# Thickness budget of an EUV pellicle with a porous nanotube film

A pellicle in front of a reflective mask is crossed twice, once on the way in and once on the way out. This page finds how thick a carbon nanotube film may be when it lies on a silicon nitride membrane 20 nm thick.

## Conventions and data

- The angle $\theta$ is measured from the membrane normal and is the same on both crossings.
- The double-pass transmission $T_2$ counts the pellicle alone. The reflectance of the mask is not part of it.
- The refractive index is $n = 1-\delta+i\beta$ for the time factor $e^{-i\omega t}$, and $\lambda$ is the vacuum wavelength.
- Reflection, refraction and scattering in the pellicle are neglected.
- The thickness $t_F$ of the nanotube film is its outer thickness, voids included. The subscripts $N$, $F$ and $s$ stand for the nitride, the porous film and the void-free carbon of the tube walls.

| Quantity | Value | Status |
|---|---|---|
| wavelength $\lambda$ | 13.5 nm | given |
| angle $\theta$ | 6° | given |
| required transmission $T_{req}$ | 0.6 | given |
| nitride thickness $t_N$ | 20 nm | given |
| nitride $\beta_N$ | 0.009 | assumed |
| wall carbon $\beta_s$ | 0.007 | assumed |
| wall carbon density $\rho_s$ | 2.2 g/cm³ | assumed |
| sample film, thickness $t_F$ | 50 nm | given |
| sample film, mass per area $\sigma_F$ | 0.022 g/m² | given |

Because three entries are assumed, the numerical results below belong to this model pellicle.

## Wrong attempt: the film gets the bulk density

> **This attempt is wrong. Do not use its result.**
>
> 1. Two crossings of both layers give
> $$T_2=\exp\left[-\frac{8\pi(\beta_N t_N+\beta_F t_F)}{\lambda\cos\theta}\right].$$
> 2. The film consists of carbon, so it has the density of solid carbon, $\rho_F=\rho_s$, and therefore $\beta_F=\beta_s$.
> 3. Setting $T_2\ge T_{req}$ and solving for the film thickness gives
> $$t_F\le\frac{1}{\beta_s}\left[\frac{\lambda\cos\theta\,\ln(1/T_{req})}{8\pi}-\beta_N t_N\right].$$
> 4. The film may be at most 13.3 nm thick, and the sample film has to be rejected.

## The symptom

The attempt implies a mass that can be compared with the balance. At the density $\rho_s$, the sample film would have a mass per area of

$$\rho_s t_F,$$

which is 0.110 g/m². The weighed value is 0.022 g/m². The attempt thus puts 5 times too much carbon into the beam.

## The faulty line

Line 2 is at fault. Carbon is the right composition, but composition does not fix the density of a film with voids. The weighing gives the mean density

$$\rho_F=\frac{\sigma_F}{t_F},$$

which is 0.440 g/cm³. The ratio $f=\rho_F/\rho_s$ is 0.200. Lines 1 and 3 have the right form once $\beta_F$ replaces $\beta_s$ in line 3.

## Mended derivation

**One crossing.** Along a path of length $s$ the field gains the factor $\exp(2\pi i n s/\lambda)$. Its squared modulus is the intensity factor

$$\left|e^{2\pi i(1-\delta+i\beta)s/\lambda}\right|^2=e^{-4\pi\beta s/\lambda}.$$

The absorption coefficient is therefore $\mu=4\pi\beta/\lambda$.

**Two crossings.** A layer of thickness $t$ is crossed along $s=t/\cos\theta$, twice. A single layer then transmits

$$T_2=\exp\left[-\frac{8\pi\beta t}{\lambda\cos\theta}\right],\qquad t\le\frac{\lambda\cos\theta\,\ln(1/T_{req})}{8\pi\beta}.$$

For nitride alone the limit is 30.3 nm. The membrane of 20 nm meets it, with $T_2$ equal to 0.714, and leaves room for a film.

**Density.** Let each atom absorb with the cross-section $\sigma_a$, the same in the film as in the solid, and let $N_a$ be the number of atoms per volume. Then $\mu=N_a\sigma_a$, and

$$\beta=\frac{\lambda N_a\sigma_a}{4\pi}.$$

At fixed composition $N_a$ is proportional to the density. Hence

$$\beta_F=\frac{\rho_F}{\rho_s}\,\beta_s=f\beta_s,$$

which is 0.00140 for the sample film. This step takes every ray to cross the same mass per area. The density may still vary with depth, because the exponent contains the integral of $\rho$ over the thickness, and that integral is $\sigma_F$.

**Budget.** The exponents of the two layers add. With the abbreviation

$$B=\frac{\lambda\cos\theta\,\ln(1/T_{req})}{8\pi},$$

the requirement $T_2\ge T_{req}$ becomes $\beta_N t_N+f\beta_s t_F\le B$. For $B\ge\beta_N t_N$ this gives

$$\boxed{\,t_F\le\frac{B-\beta_N t_N}{f\beta_s}\,}$$

Here $B$ is 0.273 nm and the nitride uses 0.180 nm of it. The remaining 0.0929 nm allows a nanotube film of 66.3 nm, provided that it is made at the same mean density as the sample.

## Size of the error

Dividing the wrong limit by the mended one leaves $f$. The wrong limit is too small by the factor $1/f$, which is 5.

For a film of given thickness, the wrong and the mended transmission differ by the factor

$$\frac{T_2^{wrong}}{T_2}=\exp\left[-\frac{8\pi(1-f)\beta_s t_F}{\lambda\cos\theta}\right],$$

which is 0.592 for the sample film.

| On the nitride membrane of 20 nm | Wrong | Mended |
|---|---|---|
| film coefficient $\beta_F$ | 0.007 | 0.00140 |
| largest film thickness | 13.3 nm | 66.3 nm |
| $T_2$ with the sample film | 0.371 | 0.626 |
| verdict on the sample film | rejected | accepted |

The error reverses the verdict. A film built to the wrong limit, at the sample's density, would give $T_2$ equal to 0.690, above the required 0.6. Part of the absorption budget would stay unused.

The film thickness $t_F$ runs along the horizontal axis, and the two curves give $T_2$ with the wrong and the mended $\beta_F$, for a nitride membrane of 20 nm, a wavelength of 13.5 nm, an angle of 6° and, in the mended case, the sample's mean density of 0.440 g/cm³. The wrong curve crosses the required transmission at 13.3 nm, well before the sample thickness of 50 nm, while the mended curve crosses it only at 66.3 nm.

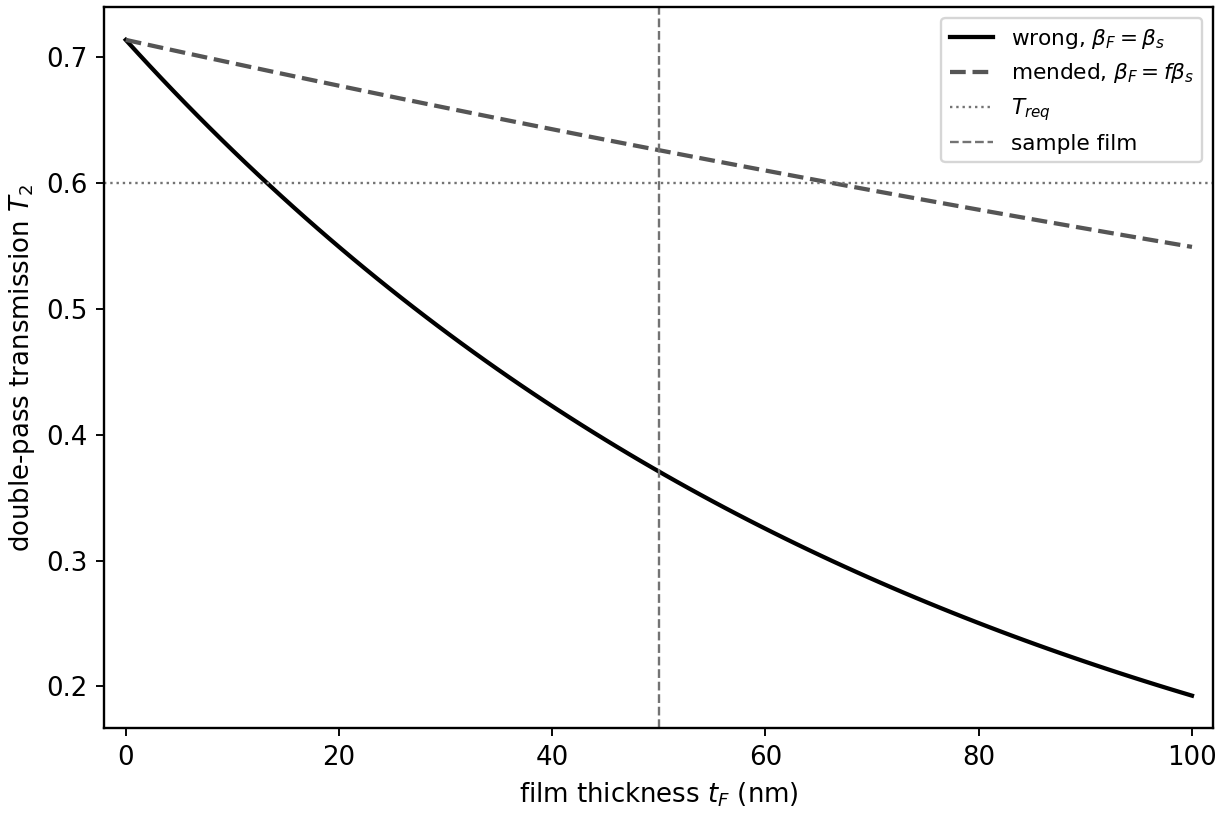

## A form without the film density

Insert $f=\sigma_F/(\rho_s t_F)$ into the budget. The film thickness cancels, and the limit falls on the mass per area:

$$\sigma_F\le\frac{\rho_s}{\beta_s}\,(B-\beta_N t_N).$$

Its value is 0.0292 g/m², and the sample film with 0.022 g/m² meets it. The wrong thickness limit multiplied by $\rho_s$ gives this same mass. The number from the wrong attempt is thus the permitted thickness of void-free carbon, mistaken for the permitted thickness of the porous film.

## If the mass per area varies sideways

Let separate rays meet different amounts of carbon, and let their intensities be added. Write $\tau$ for the total double-pass exponent of a ray and $\langle\tau\rangle$ for its mean. The exponential function is convex, so Jensen's inequality gives

$$\langle e^{-\tau}\rangle\ge e^{-\langle\tau\rangle}.$$

For example, if half of the rays have $\tau=a(1+u)$ and the other half $\tau=a(1-u)$, the mean transmission is $e^{-a}\cosh(au)$, which is at least $e^{-a}$. A film whose mean mass per area meets the budget therefore also meets the requirement on the mean transmission.